**Potential across a steady liquid junction of fixed thickness: Planck's equation**

Two electrolytes meet in a porous plug. Their ions diffuse at different rates, and a potential difference builds up that keeps the net current at zero. The derivation below obtains it from the drift–diffusion equations.

**1. Premises and conventions**

The layer extends from x = 0 (solution 1) to x = d (solution 2). A prime means d/dx, and fluxes are positive towards solution 2. The premises are:

- All ions are univalent, with charge number z = +1 or −1. They do not react within the layer.
- The solutions are ideal and dilute, the temperature T is uniform, and there is no convection.
- Each diffusion coefficient Dᵢ is uniform in the layer.
- The composition at each face is held fixed.
- The state is steady and the electric current is zero.
- The pore walls carry no charge, and the liquid is electrically neutral at every x.

Write ψ = Fφ/RT for the scaled potential, with ψ = 0 at x = 0. Here RT/F is the same voltage as k_BT/q. The unknown is

y = ψ(d) = F(φ₂ − φ₁)/RT, or equivalently ξ = exp(y).

With the Einstein relation between mobility and diffusion coefficient, the flux of ion i is

Jᵢ = −Dᵢ(cᵢ′ + zᵢcᵢψ′).  (1)

In a steady state without reactions, every Jᵢ is independent of x.

**2. The total concentration is linear**

Neutrality makes the summed cation concentration equal to the summed anion concentration. Call this common value c(x), with c₁ and c₂ at the faces, both positive. Divide (1) by Dᵢ and sum over cations, then over anions:

c′ + cψ′ = −Σ₊ Jᵢ/Dᵢ
c′ − cψ′ = −Σ₋ Jᵢ/Dᵢ

Both right-hand sides are constants. Half the sum of the two lines shows that c′ is constant, so

c(x) = c₁ + (c₂ − c₁)x/d.  (2)

The concentration of all ions together is 2c, which is linear too. Half the difference of the two lines shows that

cψ′ = constant.  (3)

The field is therefore inversely proportional to the local concentration.

**3. The potential profile**

Integrate (3) from the first face and use ψ(d) = y:

ψ(x) = y w(x), where w(x) = ∫₀ˣ dx′/c ÷ ∫₀ᵈ dx′/c.

In these two integrals x′ is the integration variable. The function w rises from 0 to 1 and does not depend on y.

For c₁ ≠ c₂, inserting (2) gives w = ln(c/c₁)/ln(c₂/c₁). With

p = ln ξ / ln(c₂/c₁),

the profile becomes

exp(ψ) = (c/c₁)^p.  (4)

For c₁ = c₂, equation (3) makes ψ′ constant. The field is then uniform and w = x/d.

**4. Fluxes in terms of the face compositions**

For a cation, (1) can be written as

Jᵢ exp(ψ) = −Dᵢ [cᵢ exp(ψ)]′,

because differentiating the product reproduces both terms of (1). For an anion the same holds with ψ replaced by −ψ. Define the two averages

A = (1/d) ∫₀ᵈ exp(ψ) dx, B = (1/d) ∫₀ᵈ exp(−ψ) dx.

Integrate across the layer and sum over ions of each sign, using

U = Σ₊ Dᵢcᵢ, V = Σ₋ Dᵢcᵢ

at the faces. The summed fluxes are

J₊ = (U₁ − ξU₂)/(dA)  (5)
J₋ = (V₁ − V₂/ξ)/(dB)  (6)

Zero current means J₊ = J₋. Rearranging (5) and (6) gives

(ξU₂ − U₁)/(V₂ − ξV₁) = A/(ξB).  (7)

If the common flux happens to be zero, the left side of (7) has the form 0/0. Equations (5) and (6) then give ξ = U₁/U₂ = V₂/V₁ directly.

**5. The two integrals**

Let c₁ ≠ c₂. By (2), dx = d·dc/(c₂ − c₁). Using (4) and (c₂/c₁)^p = ξ,

A = (ξc₂ − c₁)/[(c₂ − c₁)(1 + p)]
B = (c₂/ξ − c₁)/[(c₂ − c₁)(1 − p)]

Their ratio is

A/(ξB) = [(1 − p)/(1 + p)] (ξc₂ − c₁)/(c₂ − ξc₁).

Multiply numerator and denominator of the first factor by ln(c₂/c₁) and insert the result in (7):

**(ξU₂ − U₁)/(V₂ − ξV₁) = {[ln(c₂/c₁) − ln ξ]/[ln(c₂/c₁) + ln ξ]} · (ξc₂ − c₁)/(c₂ − ξc₁)**  (8)

This is Planck's equation for ξ. The thickness d has dropped out. A factor common to all Dᵢ also drops out, since it multiplies U and V alike.

At ξ = c₂/c₁ and at ξ = c₁/c₂ the right side of (8) has the form 0/0, and its limit is to be taken. For a numerical solution, keep the quotients. Multiplying (8) by all its denominators would add these two values as roots, whatever the values of U and V.

**6. One root, and where it lies**

Let U and V be positive at both faces. Write (5) and (6) as

dJ₊ = U₁/A − U₂/(A/ξ)
dJ₋ = V₁/B − V₂/(ξB)

The four denominators are averages over the layer:

- A averages exp(yw), which increases with y.
- A/ξ averages exp[−y(1 − w)], which decreases with y.
- B averages exp(−yw), which decreases with y.
- ξB averages exp[y(1 − w)], which increases with y.

Hence J₊ falls and J₋ rises as y increases, so J₊ − J₋ falls strictly and can vanish at most once.

By (5), J₊ is positive for ξ < U₁/U₂. By (6), J₋ is positive for ξ > V₂/V₁. Below both of these values J₊ − J₋ is therefore positive, and above both it is negative. By continuity there is one root, and it lies between U₁/U₂ and V₂/V₁, or at their common value if they coincide.

The root also gives a neutral layer. Let S(x) be the sum of the cation profiles that follow from (1) with this ψ. Both S and c satisfy an equation of the form f′ + fψ′ = constant, and they agree at both faces. Their difference δ therefore obeys [δ exp(ψ)]′ = k exp(ψ) with some constant k. Integrating across the layer gives 0 = kdA, so k = 0 and δ = 0. The same argument with −ψ applies to the anions.

**7. Two special cases**

*Equal total concentrations.* For c₁ = c₂ the profile is ψ = yx/d. For y ≠ 0 both A and ξB equal (ξ − 1)/y, and for y = 0 both equal 1. The right side of (7) is then 1, and

ξ = (U₁ + V₂)/(U₂ + V₁).

*One salt at two concentrations.* Here U = D₊c and V = D₋c. Equation (8) reduces to D₊/D₋ = (1 − p)/(1 + p), so

φ₂ − φ₁ = (RT/F) [(D₋ − D₊)/(D₋ + D₊)] ln(c₂/c₁).

If the cation diffuses faster, the more concentrated side becomes negative.

**8. Illustration: HCl against KCl across a glass frit**

Solution 1 is 0.1 M HCl and solution 2 is 0.01 M KCl, where M means mol/L. The temperature is 298 K. Both electrolytes are taken as fully dissociated, and H⁺, K⁺ and Cl⁻ are the ions counted. The frit is modelled as a uniform layer that multiplies all diffusion coefficients by the same factor, which cancels.

The diffusion coefficients are assumed model parameters:

- H⁺: 9 × 10⁻⁹ m²/s
- K⁺: 2 × 10⁻⁹ m²/s
- Cl⁻: 2 × 10⁻⁹ m²/s

The face sums are U₁ = D(H⁺)c₁, V₁ = D(Cl⁻)c₁, U₂ = D(K⁺)c₂ and V₂ = D(Cl⁻)c₂. They give

V₂/V₁ = 0.100 and U₁/U₂ = 45.0,

and by section 6 the root ξ lies between these values. Solving (8) numerically gives

ln ξ = 2.014, ξ = 7.50, p = −0.875.

Both sides of (8) then equal 0.507. With RT/F = 25.7 mV, the junction potential of the model is

**φ₂ − φ₁ = 51.7 mV,**

with the KCl side positive.

The concentration c₂ of solution 2 is varied in the plot, with solution 1 kept at 0.1 M HCl, the temperature at 298 K and the diffusion coefficients at their assumed values; solution 2 is KCl for one curve and HCl for the other, which is the one-salt case of section 7. Both potentials fall as c₂ rises towards c₁. At equal concentrations the HCl–HCl potential vanishes, whereas 26.0 mV remain between HCl and KCl.

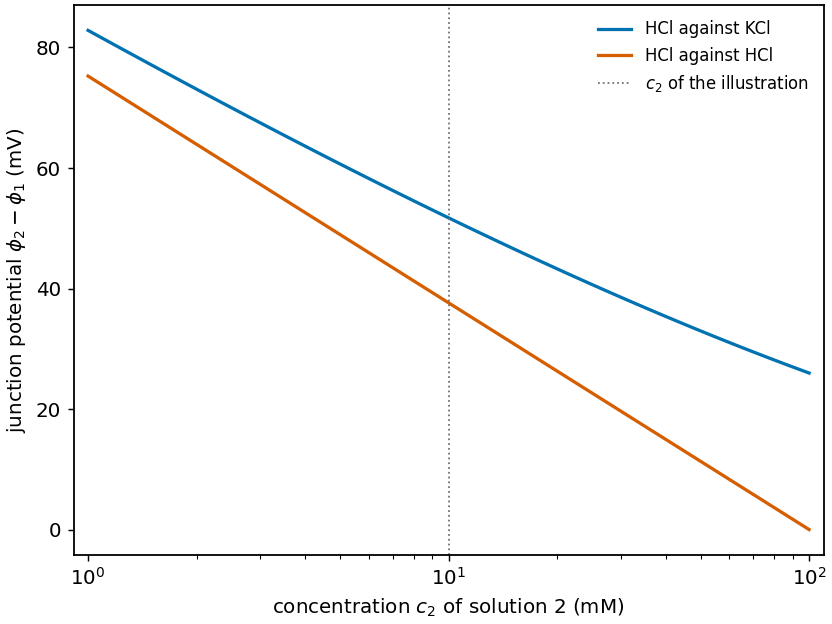

The fluxes provide a check. In units of D(Cl⁻)c₁/d, equation (5) taken ion by ion gives 2.025 for H⁺ and −0.3372 for K⁺. Their sum is 1.687. Chloride is the sole anion, so its flux also follows from section 2, without the integral B:

J(Cl⁻) = −D(Cl⁻)(c′ − cψ′) = D(Cl⁻)(c₁ − c₂)(1 − p)/d.

In the same units this is 1.687, so the current vanishes.

The signs show how the balance is reached. H⁺ and Cl⁻ both move towards the KCl side. The potential rises in that direction, so the field opposes the motion of H⁺ and assists that of Cl⁻. By (3), the field at the KCl face is 10 times the field at the HCl face.